\section*{Kick-out acceleration of phosphorus gettering}

\subsection*{Premises and conventions}

The system is a model silicon wafer, $0<x<L$, at constant temperature. It holds gold in two states: interstitial $\mathrm{Au}_i$, of concentration $C_i$, and substitutional $\mathrm{Au}_s$, of concentration $C_s$. The total is $C=C_i+C_s$. Silicon self-interstitials $\mathrm{I}$ have concentration $C_I$. The two states exchange by the kick-out reaction
\begin{equation}
\mathrm{Au}_i \;\rightleftharpoons\; \mathrm{Au}_s+\mathrm{I}.
\label{eq:reaction}
\end{equation}
From right to left, a self-interstitial takes the lattice site of a gold atom and pushes that atom into the interstitial state. With the superscript ``eq'' for thermal equilibrium, the equilibrium ratio and the supersaturation are
\begin{equation}
R=\frac{C_s^{\mathrm{eq}}}{C_i^{\mathrm{eq}}},\qquad s_I=\frac{C_I}{C_I^{\mathrm{eq}}}.
\end{equation}

\begin{enumerate}
\item Gold is dilute and takes part in no reaction other than \eqref{eq:reaction}. The rates per volume follow mass action: $kC_i$ from left to right, $k'C_IC_s$ from right to left, with constant $k$ and $k'$.
\item $\mathrm{Au}_s$ is immobile. $\mathrm{Au}_i$ diffuses with a constant coefficient $D_i$.
\item A phosphorus-diffused layer covers each face, outside $0<x<L$. Each layer is a perfect sink for mobile gold: $C_i=0$ at $x=0$ and at $x=L$.
\item The two layers inject self-interstitials and impose one uniform, constant value $s_I\ge1$ on the wafer for $t>0$.
\item At $t=0$ a fraction $\phi$ of the gold is interstitial, the same at each $x$. A wafer equilibrated at $s_I=1$ before injection has $\phi=1/(1+R)$.
\end{enumerate}
Acceleration is measured against the same wafer, with the same sinks, at $s_I=1$.

Detailed balance requires $kC_i^{\mathrm{eq}}=k'C_I^{\mathrm{eq}}C_s^{\mathrm{eq}}$, so $k'C_I^{\mathrm{eq}}=k/R$. The release rate of one substitutional atom is therefore
\begin{equation}
q=k'C_I=\frac{k\,s_I}{R}.
\label{eq:q}
\end{equation}
The supersaturation multiplies the release rate $q$ and leaves the trapping rate $k$ unchanged. The balance equations are
\begin{align}
\partial_tC_i&=D_i\,\partial_x^2C_i-kC_i+qC_s,
\label{eq:ci}\\
\partial_tC_s&=kC_i-qC_s.
\label{eq:cs}
\end{align}

\subsection*{General statement}

Add \eqref{eq:ci} and \eqref{eq:cs}. The reaction terms cancel:
\begin{equation}
\partial_tC=-\partial_xJ,\qquad J=-D_i\,\partial_xC_i .
\label{eq:total}
\end{equation}
Fast exchange means $k\to\infty$ at fixed $R$ and $s_I$. Divide \eqref{eq:cs} by $k$. Where $\partial_tC_s$ stays bounded, the limit gives $C_s/C_i=R/s_I$. The mobile share of the gold is then
\begin{equation}
C_i=fC,\qquad f=\frac{q}{k+q}=\frac{1}{1+R/s_I}.
\label{eq:f}
\end{equation}
The flux becomes $J=-D_if\,\partial_xC-D_iC\,\partial_xf$. Premise 4 makes $f$ uniform and removes the second term. Hence
\begin{equation}
\partial_tC=D_{\mathrm{eff}}\,\partial_x^2C,\qquad
D_{\mathrm{eff}}=\frac{D_i}{1+R/s_I},
\label{eq:deff}
\end{equation}
with $C=0$ at both faces. Every decay time of \eqref{eq:deff} is proportional to $L^2/D_{\mathrm{eff}}$, so injection speeds up gettering by the factor
\begin{equation}
A=\frac{D_{\mathrm{eff}}(s_I)}{D_{\mathrm{eff}}(1)}=\frac{s_I\,(1+R)}{s_I+R}.
\label{eq:A}
\end{equation}
$A$ rises with $s_I$, since $dA/ds_I=R(1+R)/(s_I+R)^2>0$. For $s_I>1$ it lies below both $s_I$ and $1+R$. It reaches half of the ceiling $1+R$ at $s_I=R$, and tends to the ceiling as $s_I\to\infty$, where $f\to1$.

\subsection*{Smallest model: one mode, two states}

Keep $k$ finite. Distinguishing mobile from immobile gold takes two amplitudes, and one spatial mode can carry both:
\begin{equation}
C_i=a(t)\sin\frac{\pi x}{L},\qquad C_s=b(t)\sin\frac{\pi x}{L}.
\label{eq:ansatz}
\end{equation}
The sine vanishes at both sinks and is an eigenfunction of $\partial_x^2$. Because $k$ and $q$ are uniform, the reaction couples it to no other mode. Thus \eqref{eq:ansatz} solves \eqref{eq:ci} and \eqref{eq:cs} without truncation, provided that
\begin{equation}
\frac{d}{dt}\begin{pmatrix}a\\ b\end{pmatrix}
=-M\begin{pmatrix}a\\ b\end{pmatrix},\qquad
M=\begin{pmatrix}g+k&-q\\ -k&q\end{pmatrix},\qquad
g=\frac{\pi^2D_i}{L^2}.
\label{eq:model}
\end{equation}
The model has three rates: trapping $k$, release $q$, and loss $g$ of mobile gold to the phosphorus layers.

Start from $a(0)=\phi C_0$ and $b(0)=(1-\phi)C_0$, where $C_0$ is the initial total concentration at the midplane. The fraction of the gold still in the wafer is $m(t)=(a+b)/C_0$. Adding the two rows of \eqref{eq:model} gives
\begin{equation}
\frac{dm}{dt}=-\frac{g\,a}{C_0},\qquad m(0)=1 .
\label{eq:loss}
\end{equation}
The off-diagonal entries of $-M$ are positive, so neither amplitude can pass through zero into negative values. It follows that $m$ does not increase and that $0\le m\le1$.

For the same initial profile, the general statement \eqref{eq:deff} gives
\begin{equation}
m(t)=e^{-\lambda_0t},\qquad
\lambda_0=\frac{\pi^2D_{\mathrm{eff}}}{L^2}=fg=\frac{gq}{k+q}.
\label{eq:l0}
\end{equation}
The model is to be compared with \eqref{eq:l0}.

\subsection*{Closed-form solution}

The decay rates are the eigenvalues of $M$. Its trace is $g+k+q$ and its determinant is $gq$, so they are the roots of
\begin{equation}
p(\lambda)=\lambda^2-(g+k+q)\lambda+gq .
\label{eq:p}
\end{equation}
The discriminant is $(g+k+q)^2-4gq=(k+q-g)^2+4gk>0$. With $\Delta$ its positive square root,
\begin{equation}
\lambda_\pm=\frac{g+k+q\pm\Delta}{2},\qquad
\Delta=\sqrt{(k+q-g)^2+4gk}.
\label{eq:lpm}
\end{equation}
Both roots are positive, because their sum and product are positive. From $\lambda_+\lambda_-=gq$, the slow rate can also be written
\begin{equation}
\lambda_-=\frac{2gq}{g+k+q+\Delta}.
\label{eq:lm}
\end{equation}
Substitution gives $p(g)=-kg$ and $p(q)=-kq$. Both are negative, so $g$ and $q$ lie between the roots:
\begin{equation}
\lambda_-<\min(g,q),\qquad \lambda_+>\max(g,q).
\label{eq:order}
\end{equation}
The late decay is slower than diffusion of mobile gold alone and slower than release alone.

The remaining fraction is a sum of two exponentials. The conditions $m(0)=1$ and $dm/dt=-g\phi$ at $t=0$ fix their weights:
\begin{equation}
m(t)=w\,e^{-\lambda_-t}+(1-w)\,e^{-\lambda_+t},\qquad
w=\frac{\lambda_+-g\phi}{\Delta},\qquad
1-w=\frac{g\phi-\lambda_-}{\Delta}.
\label{eq:m}
\end{equation}
If $g\phi<\lambda_-$, then $w>1$ and the fast term is negative. In that case the initial loss rate is below $\lambda_-$, and the slow exponential is delayed by the time $(\ln w)/\lambda_-$.

Differentiate $p(\lambda_-)=0$ with respect to $q$ at fixed $g$ and $k$. With $p'(\lambda_-)=-\Delta$,
\begin{equation}
\frac{d\lambda_-}{dq}=\frac{g-\lambda_-}{\Delta}>0 ,
\end{equation}
where the sign follows from \eqref{eq:order}. Since $q\propto s_I$, injection raises the slow rate at every exchange rate. By \eqref{eq:lm}, $\lambda_-\to g$ as $s_I\to\infty$.

\subsection*{Mean removal time}

The function $-dm/dt$ is the probability density of the time at which an atom reaches a sink. Integration by parts gives the mean of that time:
\begin{equation}
\tau=-\int_0^\infty t\,\frac{dm}{dt}\,dt=\int_0^\infty m\,dt
=\frac{1}{C_0}\int_0^\infty(a+b)\,dt .
\end{equation}
Integrate \eqref{eq:loss} from $0$ to $\infty$, and do the same with the second row of \eqref{eq:model}, $db/dt=ka-qb$. Both amplitudes vanish at infinity, so
\begin{equation}
\frac{1}{C_0}\int_0^\infty a\,dt=\frac1g,\qquad
\frac{1}{C_0}\int_0^\infty b\,dt=\frac1q\left(\frac kg+1-\phi\right).
\label{eq:integrals}
\end{equation}
Add the two and use $k/q=R/s_I$:
\begin{equation}
\tau=\frac{1+R/s_I}{g}+\frac{1-\phi}{q}
=\frac{L^2}{\pi^2D_{\mathrm{eff}}}+\frac{1-\phi}{q}.
\label{eq:tau}
\end{equation}
For gold that starts in the interstitial state, $\phi=1$, this reads
\begin{equation}
\frac{L^2}{\pi^2\tau}=\frac{D_i}{1+R/s_I}\qquad\text{for every }k>0 .
\label{eq:exact}
\end{equation}
In the mean removal time, the two-amplitude model thus yields $D_{\mathrm{eff}}$ exactly, with no limit taken.

Equation \eqref{eq:integrals} accounts for each term. On average an atom is mobile for a total time $1/g$. During that time it is trapped $k/g$ times, and each stay on a lattice site lasts $1/q$. The ratio of trapped to mobile time is $k/q=R/s_I$, in which the scale of the exchange rates cancels. Injection shortens each stay and changes neither the number of stays nor the mobile time. The last term of \eqref{eq:tau} is the wait for the first release, weighted by the share $1-\phi$ that starts on lattice sites.

\subsection*{Fast exchange and its error}

Without diffusion, $g=0$, the partition between the two states relaxes at the rate $k+q$. Compare $g$ with that rate:
\begin{equation}
\epsilon=\frac{g}{k+q}=\left(\frac{\pi\ell}{L}\right)^2,\qquad
\ell=\sqrt{\frac{D_i}{k\,(1+s_I/R)}}.
\label{eq:eps}
\end{equation}
Since $\lambda_0/q=\epsilon$, the mean time \eqref{eq:tau} is
\begin{equation}
\tau=\frac{1+(1-\phi)\,\epsilon}{\lambda_0}.
\end{equation}
For the slow rate put $\lambda=\lambda_0y$ in \eqref{eq:p}, with $g=\epsilon(k+q)$ and $q=f(k+q)$. Division by $f\epsilon(k+q)^2$ leaves
\begin{equation}
f\epsilon\,y^2-(1+\epsilon)\,y+1=0 .
\label{eq:y}
\end{equation}
The smaller root is
\begin{equation}
\frac{\lambda_-}{\lambda_0}
=\frac{2}{1+\epsilon+\sqrt{(1+\epsilon)^2-4f\epsilon}}
=1-(1-f)\,\epsilon+O(\epsilon^2).
\label{eq:ratio}
\end{equation}
At $y=1$ the left side of \eqref{eq:y} equals $-(1-f)\epsilon<0$, so the smaller root is below $1$. Rearranged, \eqref{eq:y} reads $y=(1+f\epsilon y^2)/(1+\epsilon)$, which exceeds $1/(1+\epsilon)$. For every $\epsilon>0$, therefore,
\begin{equation}
\frac{1}{1+\epsilon}<\frac{\lambda_-}{\lambda_0}<1 .
\label{eq:bounds}
\end{equation}

The weight of the fast term has a bound as well. Both $g\phi$ and $\lambda_-$ lie between $0$ and $g$, and $\Delta>k+q-g$ by \eqref{eq:lpm}. For $\epsilon<1$, \eqref{eq:m} then gives
\begin{equation}
|1-w|<\frac{\epsilon}{1-\epsilon}.
\label{eq:wbound}
\end{equation}
The second row of \eqref{eq:model} fixes the partition in the slow eigenvector:
\begin{equation}
\frac ab=\frac{q-\lambda_-}{k}
=\frac{s_I}{R}\left(1-\epsilon\,\frac{\lambda_-}{\lambda_0}\right).
\label{eq:partition}
\end{equation}

Let $\epsilon\to0$. Then $\lambda_-\to\lambda_0$, $w\to1$ and $a/b\to s_I/R$. The model reproduces the decay \eqref{eq:l0} for any $\phi$, together with the local equilibrium \eqref{eq:f}. Fast exchange thus means $\epsilon\ll1$, or $L\gg\pi\ell$. Because $\epsilon$ falls as $s_I$ rises, a wafer that meets this condition at $s_I=1$ also meets it under injection.

The opposite limit is reached by thinning the wafer at fixed $k$ and $q$. For $g\to\infty$ one has $\Delta/g\to1$, and \eqref{eq:lm} gives
\begin{equation}
\lambda_-\to q=\frac{k\,s_I}{R}.
\label{eq:slow}
\end{equation}
Release then sets the rate, which is proportional to $s_I$ and independent of $L$ and $D_i$.

\subsection*{From one mode to a uniformly contaminated wafer}

Take a uniform initial concentration $C_0$. On $0<x<L$,
\begin{equation}
C_0=C_0\sum_{n\ \mathrm{odd}}\frac{4}{n\pi}\sin\frac{n\pi x}{L}.
\end{equation}
Each mode obeys \eqref{eq:model} with $g$ replaced by $n^2g$. Call its remaining fraction $m_n(t)$; this is \eqref{eq:m} with the same replacement. An odd mode has the thickness average $2/(n\pi)$, so the remaining fraction of all the gold is
\begin{equation}
\bar m(t)=\sum_{n\ \mathrm{odd}}\frac{8}{\pi^2n^2}\,m_n(t).
\label{eq:sum}
\end{equation}
Since $0\le m_n\le1$, the terms are bounded by the summable sequence $8/(\pi^2n^2)$, whatever $k$ is. By dominated convergence the limit $k\to\infty$ may be taken term by term. Each mode has the parameter $n^2\epsilon$, which tends to zero at fixed $n$, and so
\begin{equation}
\bar m(t)\to\sum_{n\ \mathrm{odd}}\frac{8}{\pi^2n^2}
\exp\left(-\frac{n^2\pi^2D_{\mathrm{eff}}\,t}{L^2}\right).
\end{equation}
This is the thickness average of the Fourier solution of \eqref{eq:deff}, divided by $C_0$. The general statement for the slab is therefore the fast-exchange limit of a set of independent two-amplitude models.

At finite $k$, integrate \eqref{eq:sum} over time and use \eqref{eq:tau} for each mode. With $\sum_{n\ \mathrm{odd}}n^{-2}=\pi^2/8$ and $\sum_{n\ \mathrm{odd}}n^{-4}=\pi^4/96$, the mean removal time for the uniform load is
\begin{equation}
\tau_u=\sum_{n\ \mathrm{odd}}\frac{8}{\pi^2n^2}
\left(\frac{L^2}{n^2\pi^2D_{\mathrm{eff}}}+\frac{1-\phi}{q}\right)
=\frac{L^2}{12D_{\mathrm{eff}}}+\frac{1-\phi}{q}.
\label{eq:tauu}
\end{equation}
It differs from the one-mode result \eqref{eq:tau} in the geometric factor, $1/12$ in place of $1/\pi^2$. The coefficient $D_{\mathrm{eff}}$ and the wait for the first release are the same. The mode $n=1$ supplies the share $96/\pi^4=0.9855$ of the diffusion term.

\subsection*{Numbers for a model wafer}

Take the thickness $L=200\ \mu\mathrm{m}$. The assumed parameters are $D_i=1000\ \mu\mathrm{m}^2/\mathrm{s}$, $R=100$ and $k=10\ \mathrm{s}^{-1}$; all values below belong to this model. The wafer is equilibrated at $s_I=1$ before injection, so $\phi=0.00990$. The loss rate of mobile gold is $g=0.2467\ \mathrm{s}^{-1}$. At $s_I=1$ the exchange length is $\ell=9.95\ \mu\mathrm{m}$.

For $s_I=10$ the release rate is $q=1\ \mathrm{s}^{-1}$ and the mobile share is $f=0.0909$. Equations \eqref{eq:lpm} and \eqref{eq:m} give
\begin{equation}
\lambda_-=0.02198\ \mathrm{s}^{-1},\qquad
\lambda_+=11.22\ \mathrm{s}^{-1},\qquad
w=1.0017.
\end{equation}
The general statement gives $\lambda_0=0.02243\ \mathrm{s}^{-1}$ and a single exponential of unit weight. Here $w>1$, and the delay $(\ln w)/\lambda_-$ is $0.079\ \mathrm{s}$.

The first table varies $s_I$. The columns $D_{\mathrm{eff}}$, $A$ and $1/\lambda_0$ follow from the general statement, and $1/\lambda_-$ from \eqref{eq:lm}.
\begin{center}
\begin{tabular}{cccccc}
$s_I$ & $D_{\mathrm{eff}}$ ($\mu\mathrm{m}^2/\mathrm{s}$) & $A$ & $\epsilon$ & $1/\lambda_0$ (s) & $1/\lambda_-$ (s)\\
\hline
$1$ & $9.90$ & $1$ & $0.0244$ & $409.3$ & $419.2$\\
$10$ & $90.9$ & $9.18$ & $0.0224$ & $44.58$ & $45.49$\\
$100$ & $500$ & $50.5$ & $0.0123$ & $8.106$ & $8.156$\\
$1000$ & $909$ & $91.8$ & $0.00224$ & $4.458$ & $4.459$
\end{tabular}
\end{center}
The shortfall of $\lambda_-$ against $\lambda_0$ is largest in the first row, $2.4\,\%$, and shrinks from row to row. At $s_I=10$ the slow rate is $9.22$ times its value without injection, against $A=9.18$. At $s_I=1000$ the factor is $94.0$, against $A=91.8$.

The second table gives the mean removal times: \eqref{eq:tau} for the sine profile, \eqref{eq:tauu} for the uniform load, and the fast-exchange limit of the latter.
\begin{center}
\begin{tabular}{cccc}
$s_I$ & $\tau$ (s) & $\tau_u$ (s) & $L^2/(12D_{\mathrm{eff}})$ (s)\\
\hline
$1$ & $419.2$ & $346.6$ & $336.7$\\
$10$ & $45.57$ & $37.66$ & $36.67$\\
$100$ & $8.205$ & $6.766$ & $6.667$\\
$1000$ & $4.468$ & $3.677$ & $3.667$
\end{tabular}
\end{center}

The third table keeps $s_I=10$ and varies the assumed exchange rate $k$. The values of $D_{\mathrm{eff}}$ and $\lambda_0$ are the same in all rows. The ratio $\lambda_-/\lambda_0$ comes from \eqref{eq:ratio}, and $\lambda_-/q$ is $\epsilon$ times that ratio.
\begin{center}
\begin{tabular}{ccccc}
$k$ ($\mathrm{s}^{-1}$) & $\epsilon$ & $1/(1+\epsilon)$ & $\lambda_-/\lambda_0$ & $\lambda_-/q$\\
\hline
$0.01$ & $22.4$ & $0.0427$ & $0.0428$ & $0.9609$\\
$0.1$ & $2.24$ & $0.3083$ & $0.3146$ & $0.7056$\\
$1$ & $0.224$ & $0.8168$ & $0.8282$ & $0.1858$\\
$10$ & $0.0224$ & $0.9781$ & $0.9800$ & $0.0220$\\
$100$ & $0.00224$ & $0.9978$ & $0.9980$ & $0.0022$
\end{tabular}
\end{center}
Every row obeys \eqref{eq:bounds}. From top to bottom the slow rate passes from near the release rate $q$ to near the diffusion rate $\lambda_0$. By \eqref{eq:exact}, gold that starts in the interstitial state with the sine profile has the same mean removal time, $44.58\ \mathrm{s}$, in all five rows.

The acceleration of the slow decay, $\lambda_-(s_I)/\lambda_-(1)$, is plotted against $s_I$ for three exchange rates $k$, at $R=100$ and $g=0.2467\ \mathrm{s}^{-1}$, together with the fast-exchange factor $A$ of \eqref{eq:A}. For $k=10\ \mathrm{s}^{-1}$ it nearly coincides with $A$, which first grows almost in proportion to $s_I$ and then bends over near $s_I=R$ toward the ceiling $1+R$. Slower exchange levels off at a larger factor, because $\lambda_-$ tends to the same limit $g$ but starts from a lower value at $s_I=1$.

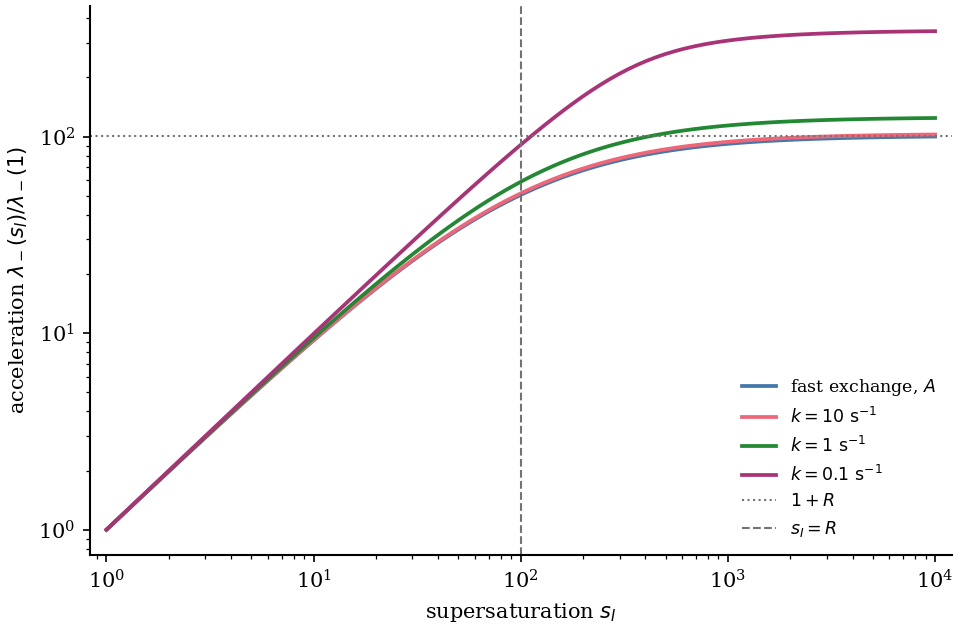

\subsection*{Supply of self-interstitials}

By \eqref{eq:reaction}, each net release of a gold atom consumes one self-interstitial. To find a gold concentration that is compatible with premise 4 during the slow decay, let the supersaturation be a field $s(x)$, equal to $s_I$ at both faces. Take the self-interstitials to diffuse quasi-statically, with a constant coefficient $D_I$ and with no bulk source or sink other than \eqref{eq:reaction}:
\begin{equation}
K\,\partial_x^2s=qC_s-kC_i=-\partial_tC_s,\qquad K=D_IC_I^{\mathrm{eq}} .
\label{eq:supply}
\end{equation}
Without gold, $s$ is linear in $x$, and equal injection from both faces makes it uniform.

To first order in the gold concentration, evaluate the right side with the solution for uniform $s_I$. For a state on the slow eigenvector, with amplitude $b\le C_0$, it equals $\lambda_-b\sin(\pi x/L)$. Then \eqref{eq:supply} is solved by
\begin{equation}
s(x)=s_I-\delta\sin\frac{\pi x}{L},\qquad
\delta=\frac{\lambda_-\,b\,L^2}{\pi^2K}.
\end{equation}
Use $\lambda_-<\pi^2D_{\mathrm{eff}}/L^2$ from \eqref{eq:bounds}, and $D_{\mathrm{eff}}/s_I=D_i/(R+s_I)$. The first-order relative dip at the midplane obeys
\begin{equation}
\frac{\delta}{s_I}<\frac{D_i\,C_0}{K\,(R+s_I)}.
\label{eq:dip}
\end{equation}
A uniform supersaturation is thus consistent with the slow decay when $D_iC_0\ll K(R+s_I)$. For $C_0=1\ \mu\mathrm{m}^{-3}$ and an assumed $K=1000\ \mu\mathrm{m}^{-1}\mathrm{s}^{-1}$, the right side of \eqref{eq:dip} is $0.91\,\%$ at $s_I=10$ and $0.50\,\%$ at $s_I=100$.